**Finite-size correction for an ion in a periodic dielectric with a uniform background**

**1. Premises and conventions**

A point charge q sits at the centre of a spherical cavity of radius R. The cavity has relative permittivity 1, and the medium outside it is a linear, local and isotropic dielectric with constant relative permittivity ε > 1. This arrangement is repeated on a simple cubic lattice with cell edge L, and R < L/2, so that the cavities do not overlap. A rigid uniform background of charge density −q/L³ fills the whole cell, cavity included, and makes the cell neutral. The electrostatic potential is periodic, so the average electric field is zero.

Gaussian units are used; for numerical values q² is replaced by q²/(4πε₀). All energies are per cell. Three quantities are needed:

- W_per is the electrostatic energy of the periodic dielectric system minus that of the same charges, background included, on the same lattice in vacuum.
- W_∞ is the corresponding difference for one ion in an infinite dielectric, without background.
- Δ = W_∞ − W_per is the correction to be added to the periodic solvation energy.

For a linear medium at constant temperature, these energies are the reversible work of charging, hence free energies.

To keep self-energies finite, the point charge is first spread uniformly over a shell of radius b < R. The limit b → 0 is taken where b remains in a result.

**2. The lattice potential in vacuum**

Let ψ(r) be the periodic potential with zero cell average that obeys

−∇²ψ = 4π[Σₙ δ(r − nL) − 1/L³],

where n runs over all integer vectors. Its Fourier coefficients are 4π/(L³k²) for k = 2πm/L with m ≠ 0, and zero for m = 0.

Near the origin, consider the function ψ − 1/r − 2πr²/(3L³). Since ∇²r² = 6, the last term accounts for the background, and the function is harmonic for r < L, the distance to the nearest image. Its value at the origin has the dimension of an inverse length and is written ξ/L. Therefore

ψ(r) = ψ₀(r) + h(r), with ψ₀(r) = 1/r + ξ/L + 2πr²/(3L³),   (1)

where h is harmonic and h(0) = 0.

Cubic symmetry restricts h. Invariance under the reversal of each coordinate removes all odd degrees. At degree 2, invariance under permutation of the axes leaves a multiple of x² + y² + z², which is not harmonic unless the multiple is zero. Thus h starts at degree 4:

h = (a₄/L⁵)(x⁴ + y⁴ + z⁴ − 3r⁴/5) + terms of degree 6 and higher.   (2)

*The constant ξ.* Measure lengths in units of L for the moment. The identity

1/r = ∫₀^∞ t^(−1/2) exp(−πtr²) dt

suggests the representation

ψ(r) = ∫₀^∞ t^(−1/2) [Σₙ exp(−πt|r − n|²) − t^(−3/2)] dt.   (3)

To verify it, apply the Poisson summation formula. The bracket equals t^(−3/2) Σ_{m≠0} exp(−πm²/t) exp(2πi m·r). The Fourier coefficient of (3) is then

∫₀^∞ t^(−2) exp(−πm²/t) dt = 1/(πm²) = 4π/(2πm)²,

as required, and the zero-m coefficient vanishes.

Removing the n = 0 term from (3) removes 1/r. Letting r → 0 gives

ξ = ∫₀^∞ t^(−1/2) [θ(t)³ − 1 − t^(−3/2)] dt, θ(t) = Σₙ exp(−πn²t),   (4)

with n here a single integer. For large t the integrand tends to −t^(−2), and for small t to −t^(−1/2), so the integral converges at both ends.

Split the integral at t = 1. In the upper part,

∫₁^∞ t^(−1/2) exp(−πn²t) dt = erfc(√π |n|)/|n|, and −∫₁^∞ t^(−2) dt = −1.

In the lower part use θ(t)³ − t^(−3/2) = t^(−3/2) Σ_{m≠0} exp(−πm²/t). With u = 1/t,

∫₀¹ t^(−2) exp(−πm²/t) dt = ∫₁^∞ exp(−πm²u) du = exp(−πm²)/(πm²), and −∫₀¹ t^(−1/2) dt = −2.

Adding the parts, with n again an integer vector,

ξ = −3 + Σ_{n≠0} [erfc(√π |n|)/|n| + exp(−πn²)/(πn²)] = −2.837297.   (5)

**3. Two bounds on the energy**

Let ρ be the charge density of shell plus background and ε(r) the permittivity, equal to 1 in the cavity and ε outside. The true potential φ is periodic and continuous. The true displacement is D* = −ε(r)∇φ, with ∇·D* = 4πρ. The energy is

E = ½∫ρφ = (1/8π)∫|D*|²/ε(r),

where all integrals run over one cell.

*Upper bound.* Let D be any periodic field with ∇·D = 4πρ, and define E[D] = (1/8π)∫|D|²/ε(r). Integration by parts gives

∫D·D*/ε(r) = −∫D·∇φ = ∫φ∇·D = 4π∫ρφ = 8πE.

Expanding the square then yields

(1/8π)∫|D − D*|²/ε(r) = E[D] − 2E + E = E[D] − E ≥ 0.   (6)

*Lower bound.* Let χ be any periodic continuous potential, and define G[χ] = ∫ρχ − (1/8π)∫ε(r)|∇χ|². Since ∫ε(r)∇χ·∇φ = 4π∫ρχ,

(1/8π)∫ε(r)|∇χ − ∇φ|² = E − G[χ] ≥ 0.   (7)

*Distance between the bounds.* From ∫D·∇χ = −4π∫ρχ it follows that

E[D] − G[χ] = (1/8π)∫|D + ε(r)∇χ|²/ε(r).   (8)

The energy is thus enclosed between G[χ] and E[D], and the width of the interval is an explicit integral.

**4. Trial fields**

Let qψ_b be the zero-average vacuum potential of the lattice of shells with background. By the shell theorem, its gradient outside the shells equals that of qψ. Inside the cavity ψ_b = s(r) + h(r), where s is spherically symmetric and h is the same function as in (1), because spreading the charge over a shell changes the potential near it by a spherical term.

Choose the displacement

D = −q∇ψ_b.

It has the correct divergence. It is also the true field in vacuum, so that E_vac = (1/8π)∫|D|².

Choose the potential

- outside the cavity: χ = qψ_b/ε;
- inside the cavity: χ = q[s(r) − (1 − 1/ε)s(R) + h(r)/ε].

At r = R both expressions equal q[s(R) + h]/ε, so χ is continuous.

Outside the cavity D + ε∇χ = 0. Inside, where the permittivity is 1,

D + ∇χ = −q∇s − q∇h + q∇s + (q/ε)∇h = −q(1 − 1/ε)∇h.

With the definition

J = (1/4π)∫_{r<R} |∇h|² d³r,   (9)

equation (8) becomes

E[D] − G[χ] = (q²/2)(1 − 1/ε)² J.   (10)

The spherical part of the problem therefore contributes nothing to the uncertainty; the interval comes from the cubic terms in h.

**5. The field energy outside the cavity**

In the cavity the permittivity is the same in both systems. The upper bound on the solvation energy is therefore

E[D] − E_vac = −(1 − 1/ε)(q²/8π)∫_out |∇ψ|² d³r,   (11)

where "out" denotes the cell without the cavity. The shell radius b has dropped out.

Outside the cavity ∇²ψ = 4π/L³, so |∇ψ|² = ∇·(ψ∇ψ) − 4πψ/L³. The fluxes through opposite cell faces cancel by periodicity. On the sphere the normal that leaves the region points towards the origin. Because ψ has zero cell average, its integral outside the cavity is minus its integral inside. Hence

(1/4π)∫_out |∇ψ|² = −(1/4π)∮_{r=R} ψ (∂ψ/∂r) dS + (1/L³)∫_{r<R} ψ d³r.   (12)

Insert ψ = ψ₀ + h. On the sphere, h and ∂h/∂r contain spherical harmonics of degree 4 and higher, so their products with spherical terms integrate to zero. By the mean-value property, the volume integral of h over the cavity is also zero. The remaining term is

−(1/4π)∮h(∂h/∂r) dS = −(1/4π)∫_{r<R}|∇h|² d³r = −J,

where ∇²h = 0 was used. Equation (12) therefore equals S − J, with S built from ψ₀ alone.

For the surface part of S,

ψ₀′(R) = −1/R² + 4πR/(3L³),

−R²ψ₀(R)ψ₀′(R) = [1 − 4πR³/(3L³)] [1/R + ξ/L + 2πR²/(3L³)].

Multiplied out, this is

1/R + ξ/L + 2πR²/(3L³) − 4πR²/(3L³) − 4πξR³/(3L⁴) − 8π²R⁵/(9L⁶).

For the volume part, integration of 4πr²ψ₀ from 0 to R and division by L³ give

2πR²/L³ + 4πξR³/(3L⁴) + 8π²R⁵/(15L⁶).

In the sum the terms in ξR³ cancel. The coefficient of R²/L³ is π(2/3 − 4/3 + 2) = 4π/3. The coefficient of R⁵/L⁶ is 8π²(1/15 − 1/9) = −16π²/45. Therefore

S = 1/R + ξ/L + 4πR²/(3L³) − 16π²R⁵/(45L⁶).   (13)

**6. The correction**

Equation (11) gives the upper bound

W_per ≤ −(q²/2)(1 − 1/ε)(S − J).

Subtracting the width (10) gives the lower bound

W_per ≥ −(q²/2)(1 − 1/ε)[S − J + (1 − 1/ε)J] = −(q²/2)(1 − 1/ε)(S − J/ε).

Both are contained in the single statement

W_per = −(q²/2)(1 − 1/ε)(S − ηJ), with 1/ε ≤ η ≤ 1.   (14)

For the isolated ion the displacement is q/r² in the radial direction. The same comparison with vacuum gives the Born energy

W_∞ = −(1 − 1/ε)(q²/8π)∫_R^∞ 4πr² dr/r⁴ = −(q²/2R)(1 − 1/ε).   (15)

The term 1/R in S cancels in the difference, and

Δ = W_∞ − W_per = (q²/2L)(1 − 1/ε)[ξ + (4π/3)(R/L)² − (16π²/45)(R/L)⁵ − ηLJ].   (16)

*Order of the last term.* On the sphere, the degree-4 part of h is a₄R⁴C/L⁵, with C = (x⁴ + y⁴ + z⁴)/r⁴ − 3/5. Its radial derivative is 4/R times itself. The average of C² over directions follows from the averages of x⁸/r⁸, which is 1/9, and of x⁴y⁴/r⁸, which is 1/105:

⟨C²⟩ = 3/9 + 6/105 − 9/25 = 16/525.

Harmonics of different degree do not mix in J, so

LJ = (64/525) a₄² (R/L)⁹ + O((R/L)¹³).   (17)

The constant a₄ follows from the fourth derivative of (3) along x at the origin, after the n = 0 term is removed. By (2) this derivative is (48/5)a₄, with L = 1. With

θ₄(t) = Σₙ (16π⁴t⁴n⁴ − 48π³t³n² + 12π²t²) exp(−πn²t)

one obtains

a₄ = (5/48)∫₀^∞ t^(−1/2) [θ₄(t)θ(t)² − 12π²t²] dt = 7.771.   (18)

To the order (R/L)⁵, with a remainder of order (R/L)⁹ in the bracket, the correction is

**Δ = (q²/2L)(1 − 1/ε)[ξ + (4π/3)(R/L)² − (16π²/45)(R/L)⁵].**   (19)

Since ξ is negative, Δ < 0 for small R/L. The isolated ion then has the more negative solvation energy, and the periodic value must be lowered.

**7. Check with a spherical cell**

The coefficients in S can be tested by a direct integration. Replace the cube by a sphere of radius A and equal volume, 4πA³/3 = L³, with zero field at its surface. The background then gives the radial derivative of the potential per unit charge as −1/r² + r/A³, and

∫_R^A r²(−1/r² + r/A³)² dr = 1/R − (9/5)/A + R²/A³ − (1/5)R⁵/A⁶.

With A³ = 3L³/(4π), the last two terms become 4πR²/(3L³) and −16π²R⁵/(45L⁶), in agreement with (13). The cell shape enters through the constant term, which is −(9/5)/A for the sphere and ξ/L for the cube. The spherical cell has no cubic terms, so J is absent.

**8. Including the Ewald self term**

W_per refers to the periodic vacuum. If the reference is instead the isolated ion in vacuum, the energy of the vacuum lattice relative to that ion must be added.

The vacuum energy of the lattice of shells is ½∫ρφ. The background does not contribute, because it is uniform and the potential has zero average. What remains is q²/2 times the average of ψ(r − s), with r and s taken independently on a shell of radius b, where 2b < L. The average of 1/|r − s| is 1/b, that of |r − s|² is 2b², and that of h is h(0) = 0 by the mean-value property. Thus

E_vac = (q²/2)[1/b + ξ/L + 4πb²/(3L³)].

An isolated shell has energy q²/(2b). The difference tends, for b → 0, to

E_self = ξq²/(2L).   (20)

Define A_per = W_per + E_self. Its deviation from the Born energy is E_self − Δ, or

A_per − W_∞ = (q²/2L){ξ/ε − (1 − 1/ε)[(4π/3)(R/L)² − (16π²/45)(R/L)⁵]},   (21)

to the same order as (19). At fixed ε and R/L → 0 the leading deviation is the screened Madelung term ξq²/(2εL). This is the periodic value minus the isolated one. The correction to be added to A_per has the opposite sign and begins with −ξq²/(2εL), which is positive.

Equations (19) and (21) describe the same physical system. They differ in the vacuum reference, and a correction must be used with the reference for which it was derived.

**9. Illustration: a model of Li⁺ in dimethyl carbonate**

The solvent is represented by a continuum with the given relative permittivity ε = 3.1. The ion carries q = +e, the cell edge is L = 20 Å, and the cavity radius is an assumed R = 2 Å. The energies below are those of this model. The ratio R/L is 0.100.

The bracket in (19) is the sum of

- ξ = −2.8373,
- (4π/3)(R/L)² = 0.04189,
- −(16π²/45)(R/L)⁵ = −3.51 × 10⁻⁵,

which gives −2.7954. The prefactor (e²/(8πε₀L))(1 − 1/ε) is 0.2439 eV. The correction is therefore

Δ = −0.6817 eV.

The Born energy (15) is W_∞ = −2.439 eV, and the periodic solvation energy is W_per = W_∞ − Δ = −1.757 eV. The magnitude of the correction is more than a quarter of that of the Born energy. The leading part (17) of the cubic term, with η = 1, changes Δ by 1.8 × 10⁻⁹ eV in magnitude, which is less than one millionth of Δ.

With the Ewald self term E_self = −1.021 eV included, the periodic value becomes A_per = −2.778 eV. Its deviation from the Born energy is −0.3397 eV, of which the screened Madelung term supplies −0.3295 eV. Adding Δ to W_per, or subtracting the deviation (21) from A_per, gives the same isolated-ion energy of −2.439 eV.

The periodic energies W_per and A_per are compared with the Born energy W_∞ as functions of the cell edge L, with ε = 3.1 and R = 2 Å held fixed and the correction taken from (19). W_per lies above the Born energy and A_per below it, and both approach it as the cell grows. Over the range shown, A_per is the closer of the two at every L.

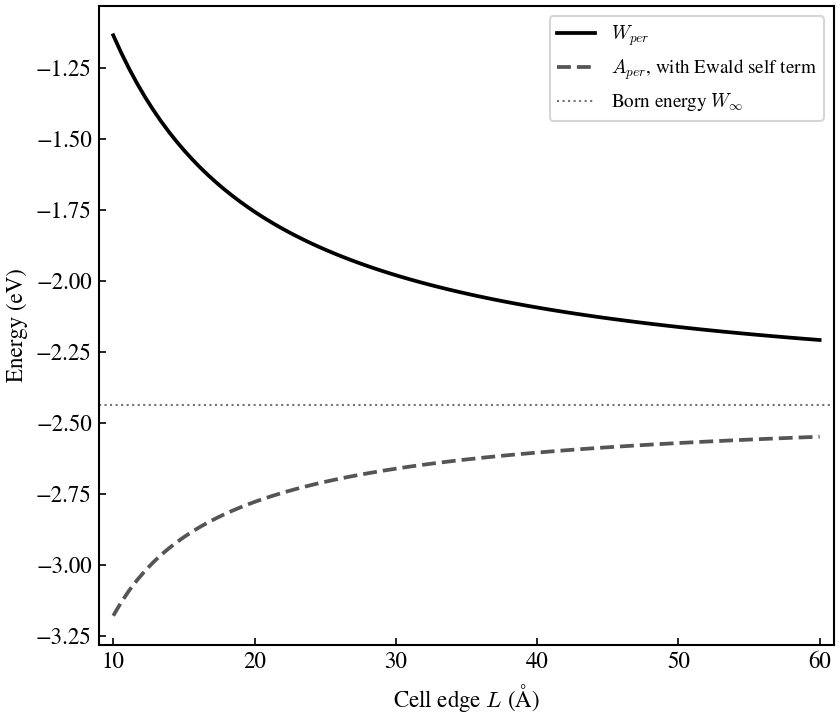

